# Appendix A. Limits and scaling of the Gummel–Poon gain roll-off

## A.1 Premises and the roll-off law

Consider an npn transistor in steady forward-active operation at a uniform temperature $T$. The elementary charge is $q$, the thermal voltage is $V_T=k_BT/q$, and $V_{BE}$ is the voltage across the internal base–emitter junction. Collector and base currents count as positive into the device. With the reverse transfer current and the constant terms of the diode laws omitted, the Gummel–Poon model reads

$$I_{F0}=I_S\exp\frac{V_{BE}}{V_T},\qquad I_C=\frac{I_{F0}}{q_b},\qquad I_B=\frac{I_{F0}}{\beta_F}. \tag{A1}$$

Here $I_S$ is the saturation current, $\beta_F$ the ideal gain, and $q_b=Q_B/Q_{B0}$ the hole charge in units of its zero-bias value, with all parts of that charge weighted equally.

Until Section A.4 the junction charges are fixed (no Early effect) and the base current is ideal, as written. The collector current stores an additional hole charge $\tau_FI_C$, with a constant transit time $\tau_F$. Hence $Q_B=Q_{B0}+\tau_FI_{F0}/q_b$, or

$$q_b^2-q_b=\frac{I_{F0}}{I_{KF}},\qquad I_{KF}=\frac{Q_{B0}}{\tau_F}, \tag{A2}$$

which defines the knee current $I_{KF}$. Dividing (A2) by $q_b$ and using (A1) gives

$$q_b=1+\frac{I_C}{I_{KF}},\qquad \beta\equiv\frac{I_C}{I_B}=\frac{\beta_F}{1+I_C/I_{KF}}. \tag{A3}$$

No expansion has been made, so (A3) holds at every current at which the premises hold. Its reciprocal is a straight line,

$$\frac{I_B}{I_C}=\frac1{\beta_F}+\frac{I_C}{\beta_FI_{KF}}, \tag{A4}$$

whose intercept gives $\beta_F$ and whose ratio of intercept to slope gives $I_{KF}$.

## A.2 Dimensional analysis

The transfer characteristic relates five quantities, $I_C$, $I_S$, $I_{KF}$, $V_{BE}$ and $V_T$, with two independent dimensions. By the Buckingham theorem it is a relation among three pure numbers, which we take as $I_C/I_{KF}$, $I_S/I_{KF}$ and $V_{BE}/V_T$. The last two enter (A2) through one product. Define

$$x=\frac{I_{F0}}{I_{KF}}=\exp\frac{V_{BE}-V_K}{V_T},\qquad y=\frac{I_C}{I_{KF}},\qquad b=\frac{\beta}{\beta_F},$$

with the knee voltage $V_K=V_T\ln(I_{KF}/I_S)$. The model becomes

$$y(1+y)=x,\qquad y=\frac{\sqrt{1+4x}-1}{2},\qquad b=\frac1{1+y}=\frac yx. \tag{A5}$$

No parameter remains. Changing $I_S$, $I_{KF}$ or $\beta_F$ therefore translates the curves of $\ln I_C$ and $\ln\beta$ against $V_{BE}/V_T$ without changing their shape.

The local ideality factor $m$ of the collector current follows by logarithmic differentiation of (A5):

$$m\equiv\frac1{V_T}\frac{dV_{BE}}{d\ln I_C}=\frac{1+2y}{1+y}=2-b. \tag{A6}$$

The fractional loss of gain, $1-b$, thus equals the excess ideality $m-1$.

## A.3 Low and high injection

The square root in (A5) has its branch point at $x=-1/4$. The binomial series in $x$ therefore converges for $x<1/4$:

$$y=x-x^2+2x^3-\dots,\qquad b=1-x+2x^2-\dots$$

At low injection the collector current follows $I_{F0}$, and current and gain share the leading relative correction $-I_{F0}/I_{KF}$.

For $x>1/4$ the root is expanded in $1/x$ instead:

$$y=\sqrt x-\frac12+\frac1{8\sqrt x}-\dots,\qquad b=\frac1{\sqrt x}-\frac1{2x}+\dots$$

With dimensions restored, the high-injection forms are

$$I_C\simeq\sqrt{I_SI_{KF}}\,\exp\frac{V_{BE}}{2V_T}-\frac{I_{KF}}2,\qquad \beta\simeq\frac{\beta_FI_{KF}}{I_C}\left(1-\frac{I_{KF}}{I_C}\right). \tag{A7}$$

The ideality factor tends to 2, and the product $\beta I_C$ tends to the constant $\beta_FI_{KF}$.

Three points mark the crossover. The asymptotes $y=x$ and $y=\sqrt x$ meet at $x=1$, that is, at $V_{BE}=V_K$. The gain is halved at $y=1$, which lies higher in voltage by $V_T\ln2$. The second derivative of the logarithmic characteristic,

$$\frac{d^2\ln y}{d(\ln x)^2}=-\frac{x}{(1+4x)^{3/2}},$$

has its largest magnitude at $x=1/2$, which lies below $V_K$ by $V_T\ln2$.

| Point | $x$ | $y$ | $b$ | $m$ |
|---|---|---|---|---|
| Largest second derivative | 1/2 | 0.366 | 0.732 | 1.27 |
| Asymptotes meet | 1 | 0.618 | 0.618 | 1.38 |
| Half gain | 2 | 1 | 1/2 | 3/2 |

The width of the crossover follows from $y=(1-b)/b$ and $x=(1-b)/b^2$. Between $b=9/10$ and $b=1/10$, $y$ grows by the factor $9^2$ and $x$ by $9^3$. The voltage interval is $3V_T\ln9$, independent of the transistor parameters.

## A.4 Three further parameters

Each of the following effects adds one dimensionless group and is treated with the other two absent.

### Early effect

Let the internal collector–base voltage $V_{CB}$ change the fixed charge from $Q_{B0}$ to $q_1Q_{B0}$, where $q_1=1-V_{CB}/V_{AF}>0$ and $V_{AF}$ is the Early voltage. Then $q_b=q_1+y$, and

$$y(q_1+y)=x,\qquad b=\frac1{q_1+y}.$$

The first relation is that of (A5) in the variables $y/q_1$ and $x/q_1^2$. The gain therefore starts from $\beta_F/q_1$ and is halved at $I_C=q_1I_{KF}$. The two regimes are

$$y\simeq\frac{x}{q_1}-\frac{x^2}{q_1^3}\quad(x\ll q_1^2),\qquad y\simeq\sqrt x-\frac{q_1}2\quad(x\gg q_1^2),$$

so $q_1$ drops out of the leading high-injection term. At fixed $x$, $\partial y/\partial q_1=-y/(q_1+2y)$. The output conductance $g_o=\partial I_C/\partial V_{CB}$ at fixed $V_{BE}$ thus obeys

$$\frac{I_C}{g_o}=V_{AF}(q_1+2y). \tag{A8}$$

This voltage crosses over from a constant to linear growth in the current at $y=q_1/2$.

### Non-ideal base current

Add a recombination current $I_{SE}\exp(V_{BE}/2V_T)$ to $I_B$. Then $\beta_FI_B/I_{KF}=x+\varepsilon\sqrt x$, and division by $y$ gives

$$\frac1b=1+y+\varepsilon\sqrt{1+\frac1y},\qquad \varepsilon=\frac{\beta_FI_{SE}}{\sqrt{I_SI_{KF}}}. \tag{A9}$$

With $\eta=(\varepsilon/2)^{2/3}$, the slope of (A4) is multiplied by

$$\frac{d(1/b)}{dy}=1-\frac{(\eta/y)^{3/2}}{\sqrt{1+y}}. \tag{A10}$$

This factor rises monotonically from $-\infty$ to 1, so the gain has a single maximum. Its position $y_p$ and height $b_p$ satisfy

$$4y_p^3(1+y_p)=\varepsilon^2,\qquad \frac1{b_p}=(1+y_p)(1+2y_p). \tag{A11}$$

For small $\varepsilon$, iterating $y_p=\eta(1+y_p)^{-1/3}$ gives

$$y_p\simeq\eta-\frac{\eta^2}3,\qquad b_p\simeq1-3\eta+8\eta^2.$$

The peak gain falls short of $\beta_F$ by a fraction of order $\varepsilon^{2/3}$, and the slope of (A4) is recovered for $y\gg\eta$.

For large $\varepsilon$, iterating $y_p=\sqrt{\varepsilon/2}\,(1+1/y_p)^{-1/4}$ gives

$$y_p\simeq\sqrt{\frac\varepsilon2}-\frac14,\qquad \frac1{b_p}\simeq\varepsilon+\sqrt{2\varepsilon}.$$

The peak gain then tends to $\sqrt{I_SI_{KF}}/I_{SE}$, which does not contain $\beta_F$. The peak passes through the knee, $y_p=1$, at $\varepsilon=2\sqrt2$, where $b_p=1/6$.

The gain maximum drops and moves to higher current as recombination grows, following the locus (A11). The figure shows $b$ from (A9) against $y$, without the Early effect, for $\varepsilon=0$ and for four values that rise by factors of ten from $\varepsilon$ = 0.0283. For small $\varepsilon$ the curves join the ideal roll-off $1/(1+y)$ soon after their peak, whereas for $\varepsilon>2\sqrt2$ the peak lies beyond the knee and far below $\beta_F$.

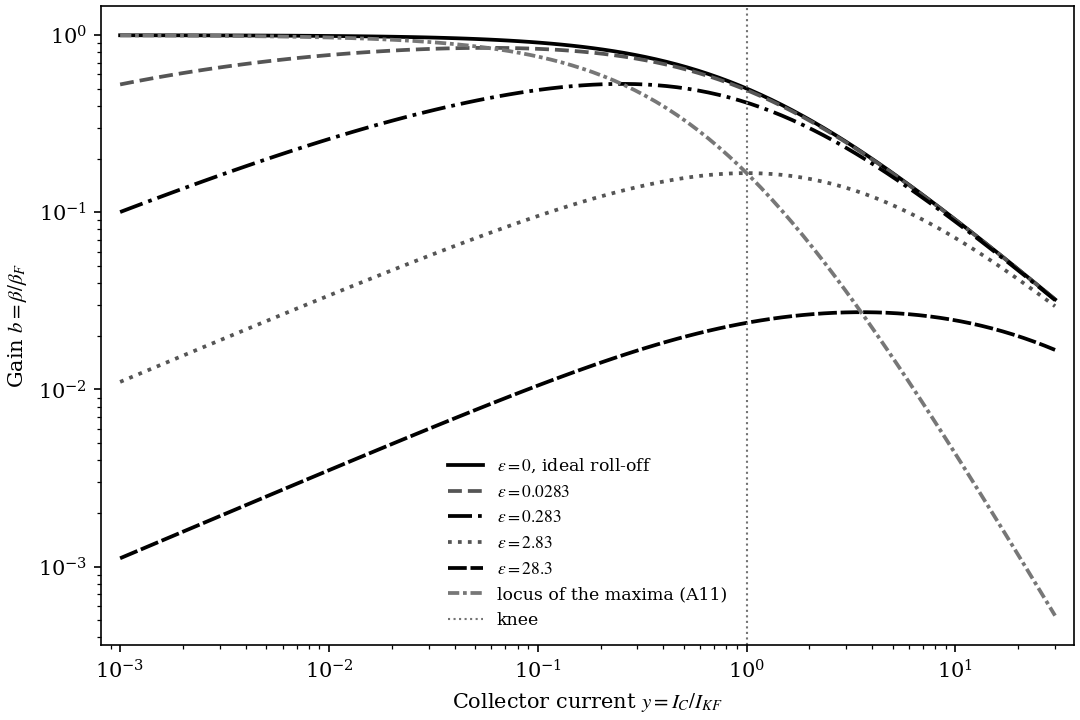

### Emitter resistance

A series resistance $R_E$ makes the terminal voltage $V_{BE}+R_E(I_C+I_B)$. Equation (A3) contains no voltage, so $\beta(I_C)$ is unchanged. The ideality factor formed with the terminal voltage becomes

$$m_{\rm ext}=\frac{1+2y}{1+y}+ry\left(1+\frac{1+2y}{\beta_F}\right),\qquad r=\frac{R_EI_{KF}}{V_T}. \tag{A12}$$

In the limit $\beta_F\to\infty$, $m_{\rm ext}=1+(1+r)y+O(y^2)$, so resistance and stored charge contribute equally to the initial rise at $r=1$. In the same limit the condition $m_{\rm ext}=3/2$ reads $2ry^2+(1+2r)y-1=0$, with the positive root

$$y_R=\frac{2}{1+2r+\sqrt{(1+2r)^2+8r}}. \tag{A13}$$

Its regimes are

$$y_R\simeq1-4r\quad(r\ll1),\qquad y_R\simeq\frac1{2r}-\frac1{2r^2}\quad(r\gg1).$$

A knee read from the terminal slope therefore gives $I_{KF}$ for small $r$. For large $r$ it gives $V_T/2R_E$, which contains no property of the base.

## A.5 Scaling for a graded SiGe base

### Germanium grading

Take a neutral base $0<z<W$ of area $A$, uniform acceptor density $N_A$ and constant electron diffusivity $D_n$. The germanium profile lowers the band gap linearly by $\Delta E_g$ from emitter to collector. With $\delta=\Delta E_g/k_BT$, the equilibrium electron density is taken as $n_0(z)=(n_{ie}^2/N_A)\exp(\delta z/W)$. The effective intrinsic density $n_{ie}$ is defined by the equilibrium product of electron and hole densities at the emitter edge.

The compact parameters are evaluated at low injection, for nondegenerate electrons and no recombination in the neutral base. The drift–diffusion law is then $I_C=-qAD_nn_0\,d(n/n_0)/dz$. With $n(W)=0$ its solution is

$$n(z)=\frac{I_CW}{qAD_n}\,\frac{1-\exp[-\delta(1-z/W)]}{\delta}.$$

The junction condition $n(0)=n_0(0)\exp(V_{BE}/V_T)$ fixes $I_S$, and the stored electron charge divided by $I_C$ is the base transit time:

$$I_S=\frac{qAD_nn_{ie}^2}{N_AW}\,\frac{\delta}{1-e^{-\delta}},\qquad \tau_B=\frac{W^2}{D_n}f(\delta),\qquad f=\frac{\delta-1+e^{-\delta}}{\delta^2}. \tag{A14}$$

For weak grading $f\simeq1/2-\delta/6$, and for strong grading $f\simeq1/\delta-1/\delta^2$. The leading terms cross at $\delta=2$.

### Base width

Let $\tau_F=\tau_B+\tau_0$, where $\tau_0$ is an assumed constant delay for charge stored outside the neutral base. With $Q_{B0}=qAN_AW$,

$$I_{KF}=\frac{qAN_AW}{\tau_B+\tau_0}=\frac{qAN_AW_*}{\tau_0}\,\frac{w}{1+w^2},\qquad w=\frac W{W_*},\qquad W_*=\sqrt{\frac{D_n\tau_0}{f}}. \tag{A15}$$

At fixed $\delta$, the last factor behaves as $w(1-w^2)$ for a thin base and as $w^{-1}(1-w^{-2})$ for a thick one. The knee current is largest at $w=1$, where $\tau_B=\tau_0$.

### Collector doping

Let electrons cross a depleted collector of donor density $N_C$ at a constant velocity $v_s$. Their density is $I_C/qAv_s$, so the net space charge is $qN_C(1-I_C/I_1)$ and changes sign at $I_1=qAN_Cv_s$. For this model transistor we adopt the premise of constant $\tau_F$ on the range $I_C<I_1$, that is,

$$y<\kappa,\qquad \kappa=\frac{I_1}{I_{KF}}=\frac{N_Cv_s\tau_F}{N_AW}. \tag{A16}$$

At the end of the range, (A3) gives $b=1/(1+\kappa)$. This is $1-\kappa+\kappa^2$ to second order in small $\kappa$, and $1/\kappa-1/\kappa^2$ to second order in $1/\kappa$. The half-gain point lies inside the range if $\kappa>1$.

### Base doping and germanium level

Multiply $N_A$ by $\lambda$, holding fixed the base saturation current $I_S/\beta_F$ and all other inputs, including $n_{ie}$, $D_n$ and $I_{SE}$. By (A14) and (A15), $I_S$ and $\beta_F$ scale as $1/\lambda$, while $I_{KF}$ scales as $\lambda$. The products $I_SI_{KF}$ and $\beta_FI_{KF}$ are invariant, and with them the leading terms of (A7) and the slope of (A4). The knee voltage rises by $2V_T\ln\lambda$, $r$ scales as $\lambda$, and $\kappa$ and $\varepsilon$ as $1/\lambda$. Heavy doping thus leads to large $r$ and small $\kappa$.

A uniform gap reduction $\Delta E$ that multiplies $n_{ie}^2$ by $\exp(\Delta E/k_BT)$ multiplies $I_S$ and $\beta_F$ by the same factor, again at fixed $I_S/\beta_F$. It lowers $V_K$ by $\Delta E/q$ and leaves $I_{KF}$ unchanged.

## A.6 Numbers for a heavily doped base

Take $T$ = 300 K and $A$ = 1 µm². All the following parameters are assumed, and the results belong to the model they define.

- Base: $N_A$ = 2 × 10¹⁹ cm⁻³, $W$ = 25 nm, $D_n$ = 5 cm²/s, $n_{ie}$ = 2 × 10¹¹ cm⁻³ and $\Delta E_g$ = 75 meV.
- Collector and delay: $N_C$ = 5 × 10¹⁷ cm⁻³, $v_s$ = 10⁷ cm/s, $V_{AF}$ = 50 V and $\tau_0$ = 0.5 ps.
- Base current and emitter: $\beta_F$ = 400, $I_{SE}$ = 10⁻¹⁴ A and $R_E$ = 3 Ω.

Equations (A14) and (A15) give $I_S$ = 1.97 × 10⁻¹⁷ A, $\tau_B$ = 0.291 ps and $I_{KF}$ = 101 mA, so that $V_K$ = 0.935 V. Without grading the knee current would be 71.2 mA. The width that maximises it is $W_*$ = 32.8 nm. The range (A16) ends at $I_1$ = 8.01 mA, where the low-injection profile has $n(0)/N_A$ = 0.041.

| Group | Value | Crossover | Side of the crossover |
|---|---|---|---|
| $\delta$ | 2.90 | 2 | strong grading |
| $w$ | 0.762 | 1 | $\tau_0$ exceeds $\tau_B$ |
| $\varepsilon$ | 0.00283 | $2\sqrt2$ | gain peak below the knee |
| $r$ | 11.8 | 1 | resistance sets the terminal knee |
| $\kappa$ | 0.0791 | 1 | half gain beyond $I_1$ |

At three currents inside the range, with $q_1=1$, the characteristics are as follows.

| $I_C$ (mA) | $V_{BE}$ (V) | $\beta$ from (A3) | $\beta$ from (A9) | $m$ | $m_{\rm ext}$ |
|---|---|---|---|---|---|
| 0.05 | 0.738 | 399.8 | 354.6 | 1.000 | 1.006 |
| 1 | 0.816 | 396.1 | 385.2 | 1.010 | 1.126 |
| 5 | 0.859 | 381.2 | 376.5 | 1.047 | 1.629 |

With the Early effect at $V_{CB}$ = 1 V, (A8) gives $I_C/g_o$ = 53.9 V at the largest of these currents, against 49 V in the low-current limit.

By (A11), the gain peaks at 385.4 for $I_C$ = 1.27 mA; the small-$\varepsilon$ series gives 385.4. By (A13), the terminal ideality factor reaches 3/2 at 3.98 mA, compared with the large-$r$ limit of 4.31 mA. Identifying this current with $I_{KF}$ would underestimate the knee current by a factor of 25.4.

At $I_1$ the roll-off (A3) has removed 7.3 % of the gain. Within the range, $I_{KF}$ is therefore determined through the slope of (A4), which recombination lowers by 6.1 % at $I_1$ and by more at smaller currents, according to (A10).

Under the doping scaling of Section A.5, $\kappa=1$ at $N_A$ = 1.58 × 10¹⁸ cm⁻³ and $r=1$ at $N_A$ = 1.70 × 10¹⁸ cm⁻³; the assumed doping exceeds both. By (A11), $(y_p/\kappa)^3=\varepsilon^2/[4\kappa^3(1+y_p)]$. This ratio grows with the doping, because $\varepsilon^2/\kappa^3$ scales as $\lambda$ and $y_p$ falls, so the interval $y_p<y<\kappa$ in which the gain decreases narrows. Setting $y_p=\kappa$ gives $\lambda=(2\kappa^3/\varepsilon^2)\left(1+\sqrt{1+\varepsilon^2/\kappa^2}\right)$, with the tabulated $\kappa$ and $\varepsilon$ on the right. With the other inputs held fixed, the interval thus closes at $N_A$ = 4.93 × 10²¹ cm⁻³, above which the gain of the model increases with current throughout $I_C<I_1$.